Dear colleague,

The rotational levels of a p complex follow from one $2\times2$ matrix and one diagonal element, and the ratio $|E_\Pi-E_\Sigma|/[2B(2N+1)]$ decides whether its states lie closer to Hund's case (b) or to case (d). I derive both statements below, find how the ratio falls along a Rydberg series, and then put in numbers for a model of the $c_n$ and $c'_{n+1}$ complexes of N₂.

## Premises and conventions

Angular momenta are in units of $\hbar$. The results hold under five premises.

1. The molecule consists of a $\Sigma^+$ ionic core and one Rydberg electron. The core stays in one electronic and vibrational state and acts as a rigid linear rotor with its axis along the unit vector $\mathbf u$. Its rotational energy is $B\mathbf R^2$ with $B>0$, the eigenvalues of $\mathbf R^2$ are $N^+(N^++1)$, and the parity of a core level is $(-1)^{N^+}$.
2. The Rydberg electron has orbital angular momentum $\mathbf L$ with $l=1$, and its $\sigma$ and $\pi$ orbitals share one radial function $\chi(r)$. These three orbitals define the complex. Couplings to other complexes, other values of $l$, other vibrational levels and valence states are set to zero.
3. With the axis held fixed, the energy is $E_\Sigma$ for the orbital along the axis and $E_\Pi$ for the two orbitals perpendicular to it. These Born–Oppenheimer energies include the vibrational energy and do not depend on the rotation.
4. The states are singlets, and no spin-dependent interaction acts. The exchange energy is contained in $E_\Sigma$ and $E_\Pi$. The total angular momentum is then $\mathbf N=\mathbf R+\mathbf L$, with quantum number $N$ and laboratory projection $M$.
5. Along the series, $E_\Sigma$ and $E_\Pi$ follow Rydberg formulas with a common limit and constant quantum defects. This premise is first used in the section on the series.

I call a level e if its parity is $(-1)^N$ and f if it is $(-1)^{N+1}$. A case (b) state has definite $N$ and definite $\Lambda$, the magnitude of the projection of $\mathbf L$ on the axis. A case (d) state has definite $N$ and definite $N^+$. The abbreviations are

$$
\Delta=E_\Pi-E_\Sigma,\qquad x=N(N+1),\qquad s=2N+1,
$$

so that $s^2=1+4x$. The splitting $\Delta$ may have either sign.

## The wave function as a vector field

Any p orbital is a linear combination of three orbitals $p_x,p_y,p_z$ fixed in the laboratory. The three coefficients depend on the direction of the axis and form a vector $\mathbf V(\mathbf u)$. Every state of the complex can therefore be written as

$$
\psi(\mathbf r,\mathbf u)=\sqrt{\frac{3}{4\pi}}\;\chi(r)\;\hat{\mathbf r}\cdot\mathbf V(\mathbf u),
$$

where $\mathbf r$ is the position of the electron and $\int\chi^2r^2\,dr=1$. The angular integral of $\hat r_i\hat r_j$ is $(4\pi/3)\delta_{ij}$, so the scalar product of two states reduces to $\int\mathbf V_1^*\cdot\mathbf V_2\,d\Omega$, taken over the directions of $\mathbf u$.

The laboratory orbitals do not depend on $\mathbf u$. The rotor operator therefore acts on each Cartesian component of $\mathbf V$ separately, as $\mathbf R=-i\,\mathbf u\times\nabla_S$ and $\mathbf R^2=-\nabla_S^2$, where $\nabla_S$ is the gradient on the unit sphere.

The $\sigma$ part of the state is the component of $\mathbf V$ along the axis, $\mathbf u(\mathbf u\cdot\mathbf V)$, and the $\pi$ part is the remainder, tangent to the sphere. By premise 3 the first has energy $E_\Sigma=E_\Pi-\Delta$ and the second has energy $E_\Pi$. Adding the rotor gives the Hamiltonian of the complex:

$$
H\mathbf V=E_\Pi\mathbf V-\Delta\,\mathbf u(\mathbf u\cdot\mathbf V)-B\,\nabla_S^2\mathbf V. \tag{1}
$$

The term in $\Delta$ is diagonal in case (b), and the term in $B$ is diagonal in case (d).

## The case (b) states and their parity

Let $Y=Y_{NM}(\mathbf u)$ be a normalised spherical harmonic, so that $-\nabla_S^2Y=xY$. For $N\ge1$, I define

$$
\mathbf V_\Sigma=\mathbf u\,Y,\qquad
\mathbf V_e=\frac{\nabla_SY}{\sqrt x},\qquad
\mathbf V_f=\frac{\mathbf u\times\nabla_SY}{\sqrt x}. \tag{2}
$$

These definitions fix the phases of all matrix elements below. The first field points along the axis and is a $\Sigma$ state. The other two are tangent to the sphere and are $\Pi$ states.

The operators $\hat{\mathbf r}\cdot\mathbf u$, $\hat{\mathbf r}\cdot\nabla_S$ and $\hat{\mathbf r}\cdot(\mathbf u\times\nabla_S)$, which turn $Y$ into the three wave functions, are unchanged when electron and axis are rotated together. Each wave function therefore transforms as $Y_{NM}$ does and has the quantum numbers $N$ and $M$.

Inversion of all coordinates reverses $\hat{\mathbf r}$, $\mathbf u$ and $\nabla_S$, and multiplies $Y$ by $(-1)^N$. The first two operators contain two reversed factors and the third contains three. Hence $\mathbf V_\Sigma$ and $\mathbf V_e$ are e states, and $\mathbf V_f$ is an f state.

The three fields are normalised, because $|\mathbf u|=1$ and integration by parts gives

$$
\int|\nabla_SY|^2d\Omega=-\int Y^*\nabla_S^2Y\,d\Omega=x,
$$

while the cross product with $\mathbf u$ leaves the length of a tangent vector unchanged. The field $\mathbf V_\Sigma$ is perpendicular to the other two at every point, and $\mathbf V_e$ is orthogonal to $\mathbf V_f$ because their parities differ.

By the addition of angular momenta, $l=1$ and the rotor give three states for each $N\ge1$ and $M$, with $N^+=N-1,N,N+1$. The three orthonormal fields (2) thus form a complete basis at that $N$ and $M$. For $N=0$ the gradient of $Y$ vanishes, and $\mathbf V_\Sigma$ is the single state.

## The rotational energy and the non-adiabatic coupling

I begin with the $\Sigma$ state. The product rule gives, for its Cartesian component $i$,

$$
-\nabla_S^2(u_iY)=u_i\,(-\nabla_S^2Y)+(-\nabla_S^2u_i)\,Y-2\,\nabla_Su_i\cdot\nabla_SY.
$$

The first term is $xu_iY$. The function $u_i$ is a spherical harmonic of degree one, so the second term is $2u_iY$. The gradient $\nabla_Su_i$ is the tangential part of the laboratory unit vector along $i$, and $\nabla_SY$ is itself tangential, so the third term is $-2(\nabla_SY)_i$. In the notation of (2),

$$
\mathbf R^2\mathbf V_\Sigma=(x+2)\,\mathbf V_\Sigma-2\sqrt x\;\mathbf V_e. \tag{3}
$$

In the product $\mathbf uY$, the factor $\mathbf u$ is the adiabatic $\sigma$ orbital and $Y$ is the nuclear wave function. You can therefore read the three terms as the three parts of the Born–Oppenheimer expansion. Both derivatives on the nuclear function give the rotational energy $Bx$. Both derivatives on the orbital give the diagonal correction $2B$. One derivative on each gives the non-adiabatic coupling, which leads from $\Sigma$ to $\Pi$ because a small turn of the axis adds a perpendicular component to the $\sigma$ orbital.

For $\mathbf V_e$, I introduce an auxiliary three-dimensional vector $\rho\mathbf u$, in whose space

$$
\nabla=\mathbf u\,\partial_\rho+\frac{\nabla_S}{\rho},\qquad
\nabla^2=\frac{1}{\rho^2}\,\partial_\rho\,\rho^2\partial_\rho+\frac{\nabla_S^2}{\rho^2}.
$$

The second formula shows that $\rho^kg(\mathbf u)$ solves Laplace's equation if and only if $-\nabla_S^2g=k(k+1)g$. Thus $\rho^NY$ is a solution. Its Cartesian derivatives are solutions too, since they commute with $\nabla^2$, and they are the components of

$$
\nabla(\rho^NY)=\rho^{N-1}\left(N\mathbf V_\Sigma+\sqrt x\;\mathbf V_e\right).
$$

Applying the same criterion with $k=N-1$ gives

$$
\mathbf R^2\left(N\mathbf V_\Sigma+\sqrt x\;\mathbf V_e\right)=N(N-1)\left(N\mathbf V_\Sigma+\sqrt x\;\mathbf V_e\right). \tag{4}
$$

Now subtract $N$ times (3) from (4). On the right, the coefficient of $\mathbf V_\Sigma$ becomes $N[N(N-1)-x-2]=-2x$, and that of $\mathbf V_e$ becomes $\sqrt x\,[N(N-1)+2N]=x\sqrt x$. Division by $\sqrt x$ leaves

$$
\mathbf R^2\mathbf V_e=-2\sqrt x\;\mathbf V_\Sigma+x\,\mathbf V_e. \tag{5}
$$

The third field is $\mathbf V_f=i\,\mathbf RY/\sqrt x$. Each component of $\mathbf R$ commutes with $\mathbf R^2$, so

$$
\mathbf R^2\mathbf V_f=x\,\mathbf V_f. \tag{6}
$$

Inserting (3), (5) and (6) into (1) gives the e block, in the basis $(\mathbf V_\Sigma,\mathbf V_e)$, and the f level:

$$
H_e=\begin{pmatrix}E_\Sigma+B(x+2)&-2B\sqrt x\\[2pt]-2B\sqrt x&E_\Pi+Bx\end{pmatrix},
\qquad E_f=E_\Pi+Bx. \tag{7}
$$

For $N=0$, equation (3) gives the single level $E_\Sigma+2B$.

Since $\mathbf R^2=(\mathbf N-\mathbf L)^2=x+2-2\,\mathbf N\cdot\mathbf L$ within the complex, the off-diagonal element of (7) belongs to the Coriolis term $-2B\,\mathbf N\cdot\mathbf L$. This term mixes different values of $\Lambda$, which is the meaning of L-uncoupling. The f state has no partner of the same $N$ and parity. It has both $\Lambda=1$ and, by (6), $N^+=N$, so it is a case (b) state and a case (d) state at once, for any $\Delta$.

## Levels and eigenvectors

I shall diagonalise the e block in two bases, so I first treat a general real symmetric $2\times2$ matrix. Let $v$ be its off-diagonal element and $a$ its second diagonal element minus its first. After the mean of the diagonal is removed, it reads

$$
\begin{pmatrix}-a/2&v\\v&a/2\end{pmatrix}
=-\frac W2\begin{pmatrix}\cos2\theta&\sin2\theta\\\sin2\theta&-\cos2\theta\end{pmatrix},
$$

with $W=\sqrt{a^2+4v^2}$, $\cos2\theta=a/W$ and $\sin2\theta=-2v/W$. Multiplication shows that $(\cos\theta,\sin\theta)$ has the eigenvalue $-W/2$ and that $(-\sin\theta,\cos\theta)$ has the eigenvalue $+W/2$. Each eigenvector contains the basis states with the weights $\cos^2\theta$ and $\sin^2\theta$. I call the larger weight the purity $P$ in that basis. The double-angle formulas give

$$
P=\frac12\left(1+\frac{|a|}{W}\right),\qquad P(1-P)=\frac{v^2}{W^2}. \tag{8}
$$

For the matrix (7), $v=-2B\sqrt x$ and $a$ equals

$$
d=\Delta-2B.
$$

The mean of the diagonal is $E_f-d/2$. The two e levels are therefore

$$
E_\pm=E_f-\frac d2\pm\frac W2,\qquad W=\sqrt{(\Delta-2B)^2+16B^2x}. \tag{9}
$$

Adding and multiplying their distances from the f level gives

$$
E_++E_--2E_f=2B-\Delta,\qquad (E_+-E_f)(E_f-E_-)=4B^2x. \tag{10}
$$

The product is positive for $N\ge1$, so the f level lies between the two e levels and no two of the three cross as $\Delta$ varies. If you have the three term values at one $N$, the second relation gives you $B$ and the first then gives $\Delta$. Under premises 1 to 4, every $N\ge1$ must return the same pair of values.

## The case (b) limit

For $4B\sqrt x<|d|$ the square root in (9) has a convergent binomial series in $16B^2x/d^2$. The level of mainly $\Pi$ character is $E_+$ for $d>0$ and $E_-$ for $d<0$. For either sign, its distance from the f level is

$$
E_{\Pi e}-E_f=\frac d2\left(\sqrt{1+\frac{16B^2x}{d^2}}-1\right)
=qx-\frac{16B^4x^2}{d^3}+\dots,\qquad q=\frac{4B^2}{\Delta-2B}. \tag{11}
$$

This is the $\Lambda$-doubling, with $q$ defined so that it is positive when the e level lies above the f level. The trace of (7) is fixed, so the level of mainly $\Sigma$ character moves by the opposite amount. To first order in $x$ you therefore see three ladders linear in $N(N+1)$, with the rotational constants $B-q$ for $\Sigma$, $B+q$ for $\Pi$ e and $B$ for $\Pi$ f.

## The case (d) limit

Equation (4) has already supplied the e state with $N^+=N-1$. Normalising it and taking its orthogonal partner gives

$$
\mathbf V_{N-1}=\frac{\sqrt N\;\mathbf V_\Sigma+\sqrt{N+1}\;\mathbf V_e}{\sqrt s},\qquad
\mathbf V_{N+1}=\frac{\sqrt{N+1}\;\mathbf V_\Sigma-\sqrt N\;\mathbf V_e}{\sqrt s}. \tag{12}
$$

The partner is also an eigenvector of the symmetric operator $\mathbf R^2$. By (3) and (5) the trace of $\mathbf R^2$ in the e block is $2x+2$, so its eigenvalue is $2x+2-N(N-1)=(N+1)(N+2)$, which identifies $N^+=N+1$. The two core levels are separated by

$$
G=B\,[(N+1)(N+2)-N(N-1)]=2B(2N+1). \tag{13}
$$

The term in $\Delta$ in (1) is $-\Delta$ times the projector on $\mathbf V_\Sigma$. Its elements in the new basis are $-\Delta$ times products of the coefficients of $\mathbf V_\Sigma$ in (12). In the basis $(\mathbf V_{N-1},\mathbf V_{N+1})$ the e block is thus

$$
H_e'=\begin{pmatrix}E_\Pi-\dfrac{N}{s}\Delta+BN(N-1)&-\dfrac{\sqrt x}{s}\Delta\\[8pt]-\dfrac{\sqrt x}{s}\Delta&E_\Pi-\dfrac{N+1}{s}\Delta+B(N+1)(N+2)\end{pmatrix}. \tag{14}
$$

Here the rotation is diagonal and the electronic splitting supplies the coupling, with $a=G-\Delta/s$ and $v=-\Delta\sqrt x/s$. Expanding $W=\sqrt{a^2+4v^2}$ to second order in $\Delta$ gives $W=a+2v^2/G+\dots$, so each level moves away from its diagonal element by $v^2/G$:

$$
\begin{aligned}
E_-&=E_\Pi+BN(N-1)-\frac Ns\,\Delta-\frac{x\,\Delta^2}{s^2G}+\dots,\\
E_f&=E_\Pi+BN(N+1),\\
E_+&=E_\Pi+B(N+1)(N+2)-\frac{N+1}{s}\,\Delta+\frac{x\,\Delta^2}{s^2G}+\dots
\end{aligned} \tag{15}
$$

By (9), $W$ has its branch points at the complex values $\Delta=2B\pm4iB\sqrt x$, whose modulus is $2B\sqrt{1+4x}=G$. The series (15) therefore converges for $|\Delta|<G$.

As $\Delta\to0$, the three levels tend to the common electronic energy plus

$$
BN^+(N^++1),\qquad N^+=N-1,\ N,\ N+1,
$$

in ascending order. These are the levels of the bare rotor.

You can also make $|\Delta|/G$ small by raising $N$ at fixed $\Delta$. The second-order terms in (15) then vanish, but both first-order terms tend to $-\Delta/2$. In that limit the two e ladders are built on the mean energy $(E_\Sigma+E_\Pi)/2$, while the f ladder remains built on $E_\Pi$.

## Where one case gives way to the other

The level separation $W$ is the same in both bases. Applying (8) to (7) and to (14) gives the purities in case (b) and in case (d):

$$
P_b=\frac12\left(1+\frac{|\Delta-2B|}{W}\right),\qquad
P_d=\frac12\left(1+\frac{|G-\Delta/s|}{W}\right). \tag{16}
$$

The off-diagonal element of (7) can be written as $-G\sqrt x/s$, and that of (14) is $-\Delta\sqrt x/s$. In the quotient of the second relation (8) for the two bases, $W$ and the factor $\sqrt x/s$ cancel:

$$
\frac{P_d(1-P_d)}{P_b(1-P_b)}=\left(\frac{\Delta}{G}\right)^2. \tag{17}
$$

A purity lies between $1/2$ and 1, where $P(1-P)$ decreases as $P$ grows. Hence, for every $N\ge1$,

$$
P_d>P_b\quad\Longleftrightarrow\quad|E_\Pi-E_\Sigma|<2B(2N+1). \tag{18}
$$

The two purities are equal at $|\Delta|=G$, whichever sign $\Delta$ has. For small $|\Delta|/G$, equation (8) gives $1-P_d=x\Delta^2/(s^2G^2)$ to leading order. The admixture of the other $N^+$ thus vanishes quadratically in $\Delta$, whereas the energies (15) approach the rotor pattern linearly.

## Along the Rydberg series

Premise 5 reads

$$
E_\Sigma=E_{\rm ion}-\frac{\mathrm{Ry}}{(n-\mu_\sigma)^2},\qquad
E_\Pi=E_{\rm ion}-\frac{\mathrm{Ry}}{(n-\mu_\pi)^2},
$$

where $E_{\rm ion}$ is the energy of the core with $N^+=0$, and Ry is the Rydberg energy, which I take for infinite core mass. Define $\delta=\mu_\sigma-\mu_\pi$ and the mean effective quantum number $n^*=n-(\mu_\sigma+\mu_\pi)/2$. Then $n-\mu_\sigma=n^*-\delta/2$ and $n-\mu_\pi=n^*+\delta/2$, and

$$
\Delta=\frac{\mathrm{Ry}}{(n^*-\delta/2)^2}-\frac{\mathrm{Ry}}{(n^*+\delta/2)^2}
=\frac{2\,\mathrm{Ry}\,\delta}{n^{*3}}\left(1-\frac{\delta^2}{4n^{*2}}\right)^{-2}. \tag{19}
$$

To leading order in $\delta/n^*$, the splitting is $2\,\mathrm{Ry}\,(\mu_\sigma-\mu_\pi)/n^{*3}$. It shrinks along the series while $G$ stays fixed. To the same order, condition (18) is met when $n^*$ exceeds

$$
n^*_c=\left[\frac{\mathrm{Ry}\,|\mu_\sigma-\mu_\pi|}{B\,(2N+1)}\right]^{1/3}. \tag{20}
$$

The higher the rotational level, the earlier in the series the electron uncouples from the axis.

## A model of the N₂ complexes

I write $c_n$ for the $\Pi$ member of a complex and $c'_{n+1}$ for its $\Sigma$ member. Counting the $\sigma$ orbital with the index $n+1$ and the defect $\mu_\sigma+1$ leaves its effective quantum number, and hence its energy, unchanged. The difference $\delta$ in (19) has to be formed with both defects referred to the same $n$, as I do here.

Energies are now quoted as wavenumbers. I assume the round parameters $B$ = 2 cm⁻¹, $\mu_\sigma$ = 0.6 and $\mu_\pi$ = 0.7, so the numbers below belong to this model and are not measured properties of N₂. With Ry = 109737 cm⁻¹ and the choice $N$ = 5, the core interval (13) is $G$ = 44 cm⁻¹. Equation (20) places the changeover at $n^*_c$ = 7.93, which corresponds to $n$ = 8.58.

The table follows from (19), (9) and (16). Since $\delta$ is negative, so is $\Delta$, and the $\Pi$ member lies below the $\Sigma$ member. In this case $P_b$ is the $\Pi$ weight of the lower e level and $P_d$ is its weight of $N^+=N-1$.

| Complex | $\Delta$ (cm⁻¹) | $E_--E_f$ (cm⁻¹) | $E_+-E_f$ (cm⁻¹) | $P_b$ | $P_d$ |
|---|---|---|---|---|---|
| $c_3,\ c'_4$ | -1692.7 | -0.283 | 1697.0 | 0.9998 | 0.558 |
| $c_5,\ c'_6$ | -266.7 | -1.76 | 272.5 | 0.994 | 0.624 |
| $c_8,\ c'_9$ | -55.3 | -7.22 | 66.50 | 0.902 | 0.833 |
| $c_9,\ c'_{10}$ | -37.7 | -9.39 | 51.10 | 0.845 | 0.892 |
| $c_{12},\ c'_{13}$ | -15.0 | -14.38 | 33.39 | 0.699 | 0.975 |
| Limit $\Delta=0$ | 0 | -20.00 | 24.00 | 0.545 | 1 |

In the first row the complex is close to case (b). Equation (11) gives $q$ = −0.00943 cm⁻¹ and a $\Lambda$-doubling $qx$ = -0.283 cm⁻¹, which agrees with the full value of $E_--E_f$ to better than one part in a thousand.

Between $n=8$ and $n=9$ the magnitude of $\Delta$ falls below $G$, and $P_d$ overtakes $P_b$, as (18) and (20) require.

The principal quantum number $n$ is treated as continuous in the figure, where I plot the two purities (16) for $N$ = 5, $B$ = 2 cm⁻¹ and the quantum defects above. You can see them cross at $n$ = 8.58, although the change of coupling case is spread over several members of the series. Beyond the crossing $P_d$ approaches 1, while $P_b$ falls towards its limit of 0.545.

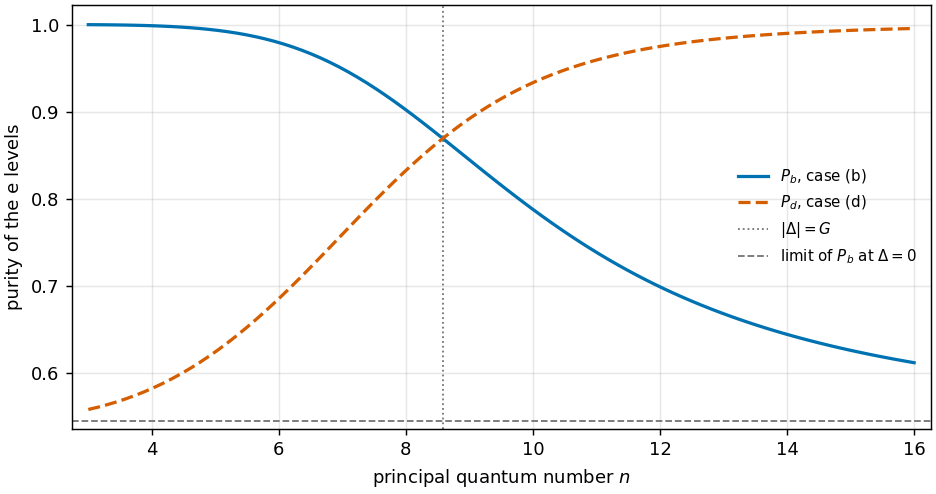

At $n=12$ the case (d) series (15), taken through second order, puts the e levels at -14.45 cm⁻¹ and 33.46 cm⁻¹ from the f level, each within one percent of its tabulated value. In this complex of the model you would assign the e level of $c_{12}$ to $N^+=4$ and the level of $c'_{13}$ to $N^+=6$, each with a weight of 97.5 percent, while the f level of $c_{12}$ is a pure $N^+=5$ state.

Yours sincerely